\section*{Question: which mass sets the donor levels in wurtzite CdSe?}

I describe a shallow donor in wurtzite CdSe with the hydrogen model. My conduction band has the mass $m_t$ for motion perpendicular to the $c$ axis and a slightly different mass $m_l$ for motion along it. The textbook formula takes a single mass. How do the 1s and 2p levels shift to first order in the anisotropy, how far apart do $2p_0$ and $2p_\pm$ end up, and which average mass belongs in the formula for the ground state? I would like to see the steps, and then numbers for CdSe.

\section*{Answer}

Count energies from the conduction-band minimum, so that bound levels are negative, and write
\begin{equation}
\gamma=\frac{m_t}{m_l},\qquad \lambda=1-\gamma .
\end{equation}
In units of the effective Rydberg $\mathrm{Ry}^*$ formed with $m_t$, the levels to first order in $\lambda$ are
\begin{equation}
E_{1s}=-1-\frac{\lambda}{3},\qquad
E_{2p_0}=-\frac14-\frac{3\lambda}{20},\qquad
E_{2p_\pm}=-\frac14-\frac{\lambda}{20}.
\label{eq:result}
\end{equation}
The 2p splitting is $E_{2p_\pm}-E_{2p_0}=\lambda/10$. For the ground state, the harmonic mean of the three principal masses belongs in the hydrogen formula, because this choice makes the first-order correction vanish. The eight problems below derive these statements and then apply them.

\subsection*{Problem 1: find the small term}

The band has one minimum, with ellipsoidal energy surfaces of revolution about the $c$ axis, which is the $z$ axis. The donor carries one positive charge, screened by a scalar static dielectric constant $\varepsilon$, and spin does not enter. The envelope function $F$ then obeys
\begin{equation}
\left[-\frac{\hbar^2}{2m_t}\left(\partial_x^2+\partial_y^2\right)-\frac{\hbar^2}{2m_l}\partial_z^2-\frac{e^2}{4\pi\varepsilon_0\varepsilon r}\right]F=EF .
\label{eq:ema}
\end{equation}
Write this as an isotropic hydrogen problem plus a term proportional to $\lambda$.

\textbf{Solution.} Take as units of length and energy
\begin{equation}
a^*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m_te^2},\qquad
\mathrm{Ry}^*=\frac{m_te^4}{2(4\pi\varepsilon_0\varepsilon)^2\hbar^2}.
\label{eq:units}
\end{equation}
With lengths measured in $a^*$, the three prefactors in (\ref{eq:ema}) become
\begin{equation}
\frac{\hbar^2}{2m_ta^{*2}}=\mathrm{Ry}^*,\qquad
\frac{\hbar^2}{2m_la^{*2}}=\gamma\,\mathrm{Ry}^*,\qquad
\frac{e^2}{4\pi\varepsilon_0\varepsilon a^*}=2\,\mathrm{Ry}^* .
\end{equation}
Divide by $\mathrm{Ry}^*$ and use $-\gamma\,\partial_z^2=-\partial_z^2+\lambda\,\partial_z^2$. The Hamiltonian is
\begin{equation}
H=H_0+\lambda\,\partial_z^2,\qquad H_0=-\nabla^2-\frac2r .
\label{eq:split}
\end{equation}
The operator $\partial_z^2$ has negative expectation values. A longitudinal mass larger than $m_t$, for which $\lambda>0$, therefore lowers the levels in first order.

\subsection*{Problem 2: collect the unperturbed states}

Verify that the functions
\begin{equation}
\psi_{1s}=\frac{e^{-r}}{\sqrt{\pi}},\qquad
\psi_{2s}=\frac{(2-r)\,e^{-r/2}}{\sqrt{32\pi}},
\end{equation}
\begin{equation}
\psi_{2p_0}=\frac{z\,e^{-r/2}}{\sqrt{32\pi}},\qquad
\psi_{2p_\pm}=\frac{(x\pm iy)\,e^{-r/2}}{\sqrt{64\pi}}
\end{equation}
are eigenfunctions of $H_0$ with energy $-1/n^2$, and find their mean kinetic energy.

\textbf{Solution.} For a function of $r$ alone, $\nabla^2f=f''+2f'/r$. This gives
\begin{equation}
\nabla^2e^{-r}=\left(1-\frac2r\right)e^{-r},
\end{equation}
\begin{equation}
\nabla^2\left[(2-r)e^{-r/2}\right]=\left(\frac52-\frac r4-\frac4r\right)e^{-r/2}.
\end{equation}
Inserting these in $H_0$ yields the eigenvalues $-1$ and $-1/4$. For a p function, $\nabla^2[zg(r)]=z\,(g''+4g'/r)$. With $g=e^{-r/2}$ the bracket is $(1/4-2/r)\,g$, and the eigenvalue is again $-1/4$. The same holds with $x\pm iy$ in place of $z$.

For the kinetic energy, stretch a normalised eigenfunction to $\kappa^{3/2}\psi(\kappa\mathbf r)$, which stays normalised. With $T=\langle-\nabla^2\rangle$ and $U=\langle2/r\rangle$ taken at $\kappa=1$,
\begin{equation}
\langle H_0\rangle_\kappa=\kappa^2T-\kappa U .
\end{equation}
An eigenfunction makes this mean value stationary at $\kappa=1$, so $U=2T$. The energy is $T-U=-T$, and hence
\begin{equation}
T=\frac1{n^2},\qquad U=\frac2{n^2}.
\label{eq:virial}
\end{equation}

\subsection*{Problem 3: shift the 1s level}

Find the first-order energy of the ground state.

\textbf{Solution.} Integration by parts turns the mean value of the perturbation into a square:
\begin{equation}
\lambda\langle\psi|\partial_z^2|\psi\rangle=-\lambda\int|\partial_z\psi|^2\,d^3r .
\label{eq:parts}
\end{equation}
The boundary terms vanish because $\psi$ decays exponentially. For the ground state, $\partial_z\psi_{1s}=-(z/r)\,\psi_{1s}$. The average of $z^2/r^2$ over a sphere is $1/3$, so that
\begin{equation}
\int|\partial_z\psi_{1s}|^2\,d^3r=\frac13,\qquad E_{1s}=-1-\frac{\lambda}{3}.
\end{equation}
The factor $1/3$ is the share of one axis in the kinetic energy of a spherical state. The same share applied to 2s, where $T=1/4$, gives the diagonal shift $-\lambda/12$.

\subsection*{Problem 4: shift the 2p levels}

The four states with $n=2$ are degenerate under $H_0$. Show that the perturbation does not mix them, and find the shifts of $2p_0$ and $2p_\pm$.

\textbf{Solution.} First-order theory for a degenerate level requires the eigenvalues of the perturbation within the four-dimensional space. Two symmetries make its matrix diagonal in the states of Problem 2:

\begin{itemize}
\item Under inversion $\mathbf r\to-\mathbf r$ the operator $\partial_z^2$ is even, 2s is even and the 2p states are odd. Every element between 2s and a 2p state is zero.
\item The operator $\partial_z^2$ is unchanged by rotation about $z$. Elements between states with different azimuthal number $m$ contain the integral of $e^{i(m'-m)\varphi}$ over a full turn, which is zero.
\end{itemize}

The diagonal elements follow from (\ref{eq:parts}). For $2p_0$ the derivative is
\begin{equation}
\partial_z\psi_{2p_0}=\frac{1}{\sqrt{32\pi}}\left(1-\frac{z^2}{2r}\right)e^{-r/2}.
\end{equation}
Square it and average over angles, with $1/3$ for the mean of $\cos^2\theta$ and $1/5$ for the mean of $\cos^4\theta$:
\begin{equation}
\int|\partial_z\psi_{2p_0}|^2d^3r
=\frac{4\pi}{32\pi}\int_0^\infty\left(r^2-\frac{r^3}{3}+\frac{r^4}{20}\right)e^{-r}\,dr .
\end{equation}
The three terms integrate to $2$, $-2$ and $6/5$, and the result is $3/20$.

For $2p_\pm$ the derivative acts on the exponential alone and gives $-(z/2r)\,\psi_{2p_\pm}$. The mean of $\sin^2\theta\cos^2\theta$ is $1/3-1/5=2/15$, so that
\begin{equation}
\int|\partial_z\psi_{2p_\pm}|^2d^3r
=\frac{4\pi}{64\pi}\cdot\frac{2}{15}\cdot\frac14\int_0^\infty r^4e^{-r}\,dr=\frac1{20}.
\end{equation}
Multiplication by $-\lambda$ gives the two 2p energies in (\ref{eq:result}).

\subsection*{Problem 5: read the shifts as angular weights}

Obtain the same numbers from the angular functions, without radial integrals, and find the centre of gravity of the three 2p levels.

\textbf{Solution.} The Fourier transform of a function $f(r)Y_{lm}(\theta,\varphi)$ has the form $g(k)Y_{lm}(\theta_k,\varphi_k)$, with the same spherical harmonic. In wave-vector space $-\partial_z^2$ is multiplication by $k_z^2=k^2\cos^2\theta_k$. The mean value therefore factorises:
\begin{equation}
\langle-\partial_z^2\rangle=w\,T=\frac{w}{n^2},\qquad
w=\int|Y_{lm}|^2\cos^2\theta\,d\Omega .
\label{eq:w}
\end{equation}
The densities $|Y_{lm}|^2$ are $1/4\pi$ for s states, $(3/4\pi)\cos^2\theta$ for $p_0$ and $(3/8\pi)\sin^2\theta$ for $p_\pm$. They give
\begin{equation}
w_s=\frac13,\qquad w_{p_0}=\frac35,\qquad w_{p_\pm}=\frac15 ,
\end{equation}
and the first-order energy of each of these states is
\begin{equation}
E=-\frac{1}{n^2}\left(1+w\lambda\right).
\label{eq:linear}
\end{equation}
This reproduces Problems 3 and 4. The $2p_0$ electron has the larger part of its kinetic energy along $z$ and responds three times as strongly to $m_l$ as the $2p_\pm$ electron.

The mean weight of the three p states is $(3/5+1/5+1/5)/3=1/3$, equal to the weight of an s state. The centre of gravity of the 2p levels thus moves by $-\lambda/12$, the same as the 2s level, and the anisotropy splits the p levels about that point.

\subsection*{Problem 6: identify the average mass}

Let the radius of each state adjust to the anisotropy. Find the mass that then appears in the hydrogen formula, and decide in what sense the ground state follows the harmonic mean.

\textbf{Solution.} Use the stretched function $\kappa^{3/2}\psi(\kappa\mathbf r)$ as a trial function for the full $H$. By (\ref{eq:virial}) and (\ref{eq:w}) its energy is
\begin{equation}
E(\kappa)=\frac{1}{n^2}\left[(1-w\lambda)\,\kappa^2-2\kappa\right].
\end{equation}
Positive masses mean $\lambda<1$, and all three weights lie between 0 and 1, so $1-w\lambda$ is positive. The minimum lies at $\kappa=1/(1-w\lambda)$, where
\begin{equation}
E_{\min}=-\frac{1}{n^2}\,\frac{1}{1-w\lambda}.
\label{eq:scaled}
\end{equation}
The Hamiltonian conserves $m$ and the parity under $z\to-z$. The states 1s, $2p_0$ and $2p_\pm$ belong to different pairs of these labels, and each is the lowest state of $H_0$ with its labels. By the Rayleigh--Ritz principle (\ref{eq:scaled}) is an upper bound to the lowest level of $H$ with those labels. The linear formula (\ref{eq:linear}) is a bound too, because it is the trial energy at $\kappa=1$.

Adjusting the radius turns the straight lines of (\ref{eq:linear}) into the curves of (\ref{eq:scaled}), plotted here for the 2p levels against $\lambda$, in units of $\mathrm{Ry}^*$ at fixed $m_t$ and $\varepsilon$. Each curve touches its line at $\lambda=0$ and lies below it on both sides, with the wider gap for $2p_0$. The two levels cross at $\lambda=0$, and $2p_0$ is the lower one for positive $\lambda$.

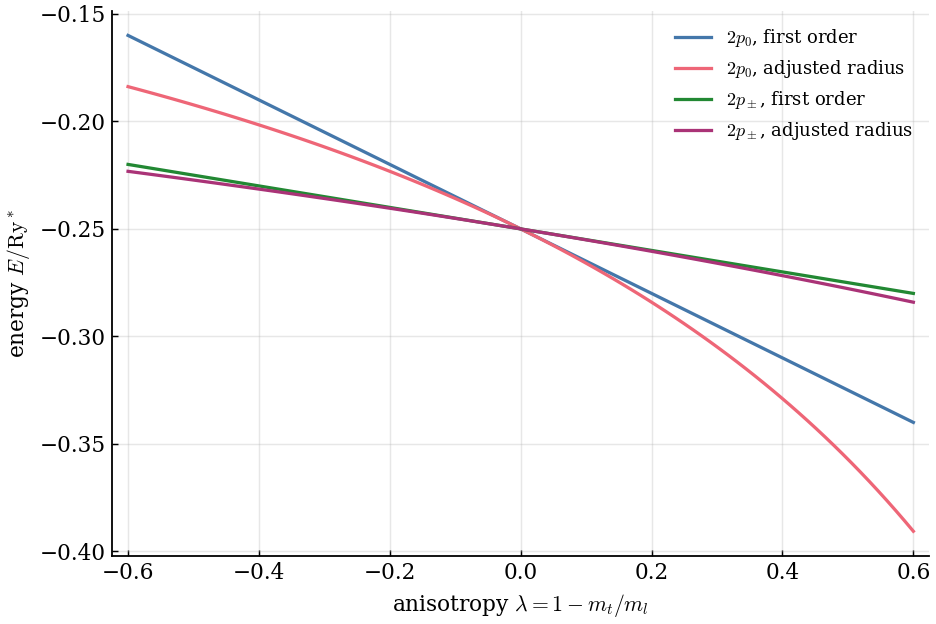

Since $1-w\lambda=(1-w)+w\gamma$, equation (\ref{eq:scaled}) is the isotropic hydrogen formula with the mass
\begin{equation}
\frac{1}{m_w}=\frac{1-w}{m_t}+\frac{w}{m_l},\qquad
E_{\min}=-\frac{1}{n^2}\,\frac{m_w}{m_t}.
\end{equation}
For 1s the weight is $1/3$, and $m_w$ is the harmonic mean
\begin{equation}
m_h=\frac{3}{2/m_t+1/m_l}.
\label{eq:mh}
\end{equation}

The linear term alone does not single out this mean. In units of $m_t$,
\begin{equation}
\frac{m_h}{m_t}=1+\frac{\lambda}{3}+\frac{\lambda^2}{9}+\dots,\qquad
\frac{2m_t+m_l}{3m_t}=1+\frac{\lambda}{3}+\frac{\lambda^2}{3}+\dots,
\end{equation}
so the arithmetic mean has the same linear term. What distinguishes $m_h$ is the size of the remaining correction. Split $H$ about an isotropic mass $m$ instead of $m_t$. The kinetic energy left over is
\begin{equation}
V=-\left(1-\frac{m_t}{m}\right)\nabla^2+\lambda\,\partial_z^2 .
\end{equation}
In an s state its mean value is proportional to $1-m_t/m-\lambda/3$. This vanishes for $m_t/m=1-\lambda/3=(2+\gamma)/3$, which is $m=m_h$. With the harmonic mean as reference mass, the 1s level has no first-order correction.

\subsection*{Problem 7: turn levels into spectral lines}

Light lifts the donor electron from 1s to a 2p level. Give the two photon energies to first order in $\lambda$, assign them to polarisations, and solve for $\mathrm{Ry}^*$ and $\lambda$.

\textbf{Solution.} In the dipole approximation for the envelope, light polarised along $c$ couples through $z$ and leaves $m$ unchanged. It reaches $2p_0$. Light polarised perpendicular to $c$ couples through $x$ or $y$, changes $m$ by one, and reaches $2p_\pm$. The differences of the levels in (\ref{eq:result}) are
\begin{equation}
h\nu_\parallel=\mathrm{Ry}^*\left(\frac34+\frac{11\lambda}{60}\right),\qquad
h\nu_\perp=\mathrm{Ry}^*\left(\frac34+\frac{17\lambda}{60}\right).
\label{eq:lines}
\end{equation}
Their distance $\Delta=h\nu_\perp-h\nu_\parallel$ is the 2p splitting $\lambda\,\mathrm{Ry}^*/10$. Replacing $\lambda\,\mathrm{Ry}^*$ by $10\Delta$ in the first line gives
\begin{equation}
\mathrm{Ry}^*=\frac43\left(h\nu_\parallel-\frac{11}{6}\Delta\right),\qquad
\lambda=\frac{10\,\Delta}{\mathrm{Ry}^*}.
\label{eq:invert}
\end{equation}
The sign of $\Delta$ shows which mass is larger: $\Delta>0$ means $m_l>m_t$.

\subsection*{Problem 8: donors in wurtzite CdSe}

(a) Compute the levels and lines of a model donor in wurtzite CdSe. Use the compiled static dielectric constant 9.5 (300 K, Rakita 2019), whose direction is not given and which serves here as the scalar $\varepsilon$. The masses $m_t=$ 0.12 $m_e$ and $m_l=$ 0.13 $m_e$ are assumed, with $m_e$ the free-electron mass.

(b) Suppose instead that the masses are unknown and that a donor line is read at 13.8 meV for light polarised along $c$ and at 13.95 meV for light polarised perpendicular to it. These readings are made up for the exercise. Find both masses and the ground-state binding energy.

\textbf{Solution to (a).} The units (\ref{eq:units}) are $\mathrm{Ry}^*=$ 18.09 meV and $a^*=$ 4.19 nm. The Bohr radius is 5.97 times the compiled lattice constant $c=$ 7.0152 \AA{} (PVEducation), so the 1s envelope extends over several cells. The mass ratio is $\gamma=$ 0.923, and the small parameter is $\lambda=$ 0.0769.

The table lists binding energies, which are the levels with their sign reversed, in meV. The second column uses the linear formula (\ref{eq:linear}) and the third uses the adjusted radius of (\ref{eq:scaled}).

\begin{center}
\begin{tabular}{lcc}
level & first order & adjusted radius\\
\hline
1s & 18.555 & 18.567\\
$2p_0$ & 4.731 & 4.742\\
$2p_\pm$ & 4.592 & 4.593
\end{tabular}
\end{center}

Each energy in the third column is at least as large as its neighbour, since the trial energy was minimised. Both columns are lower bounds to the binding energies of the model.

The first-order 2p splitting is 0.139 meV, with $2p_0$ below $2p_\pm$ because the assumed $m_l$ exceeds $m_t$. The lines (\ref{eq:lines}) lie at 13.823 meV for light along $c$ and at 13.962 meV for light perpendicular to it. The harmonic mean (\ref{eq:mh}) is $m_h=$ 0.1232 $m_e$. Put into the isotropic hydrogen formula, it returns the 1s entry of the third column.

\textbf{Solution to (b).} The distance of the readings is $\Delta=$ 0.150 meV. Equation (\ref{eq:invert}) gives $\mathrm{Ry}^*=$ 18.03 meV and $\lambda=$ 0.0832. Solving (\ref{eq:units}) for the transverse mass, with the same $\varepsilon$, and using $m_l=m_t/(1-\lambda)$ yields
\begin{equation}
m_t=\frac{2(4\pi\varepsilon_0\varepsilon)^2\hbar^2\,\mathrm{Ry}^*}{e^4} .
\end{equation}
The masses are $m_t=$ 0.120 $m_e$ and $m_l=$ 0.130 $m_e$. The first-order binding energy of the ground state is $\mathrm{Ry}^*(1+\lambda/3)=$ 18.53 meV.

The binding energy and $\lambda$ follow from the two readings without a value for $\varepsilon$. The absolute masses do need one, and both scale as $\varepsilon^2$. An error in the dielectric constant therefore changes $m_t$ and $m_l$ by a common factor and leaves their ratio as the lines fix it.